# Choosing a frequency grid for helium's $C_6$

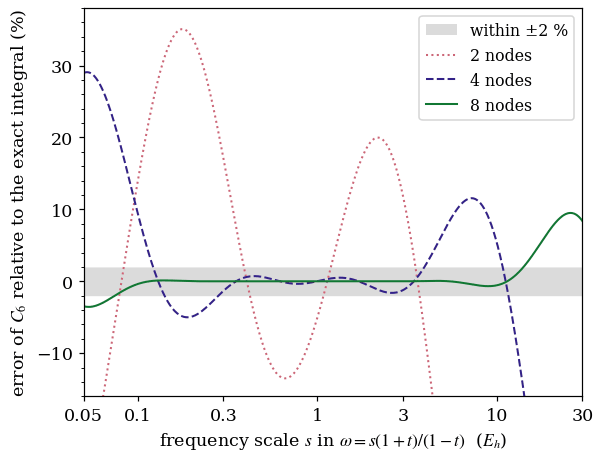

The dispersion coefficient $C_6$ sets the attraction $-C_6/R^6$ between two distant atoms. It follows from an integral of the squared polarizability over imaginary frequency $\omega$, and each quadrature node costs one evaluation of that polarizability. The nodes $t$ lie between −1 and 1; the scale $s$ spreads them over all frequencies. Here the polarizability comes from time-dependent Hartree-Fock theory.

## The usable windows

For each curve, take the longest unbroken stretch inside the grey band and read its two ends on the logarithmic axis.

| Nodes | From $s$ ($E_h$) | To $s$ ($E_h$) | Ratio of ends | Geometric middle ($E_h$) |
|---:|---:|---:|---:|---:|
| 2 | 1.1 | 1.2 | 1.1 | 1.1 |
| 4 | 0.3 | 4 | 13 | 1.1 |
| 8 | 0.07 | 14 | 200 | 1.0 |

## What to set

The last column gives the setting for helium: $s\approx1\,E_h$, close to the energy at which its response is concentrated. The ratios tell how many nodes to buy. From four to eight, the window grows from 1.1 to 2.3 decades, so doubling the cost roughly doubles the logarithmic room for a poor choice of $s$.

That room matters when one grid must serve several atoms. Most respond at lower energies than helium. If all excitation energies were divided by 20, the curves would keep their shape and slide left by that factor. The eight-node window would then end at 0.7 $E_h$, still overlapping helium's from 0.07 $E_h$ upwards. The four-node windows would not overlap at all.

- **Helium alone:** four nodes, $s=1\,E_h$.
- **A series from helium down to a twentieth of its energies:** eight nodes, $s\approx0.2\,E_h$, the middle of the overlap. Real spectra also change shape, so check the extremes with more nodes.
- **Two nodes:** only if $s$ can be tuned against a known answer.

To price a bad setting, read the top of the dashed hump to the right of $s=4\,E_h$. Compare it with the 5.8% by which this theory itself underestimates helium's $C_6$: there, the grid would be the larger error.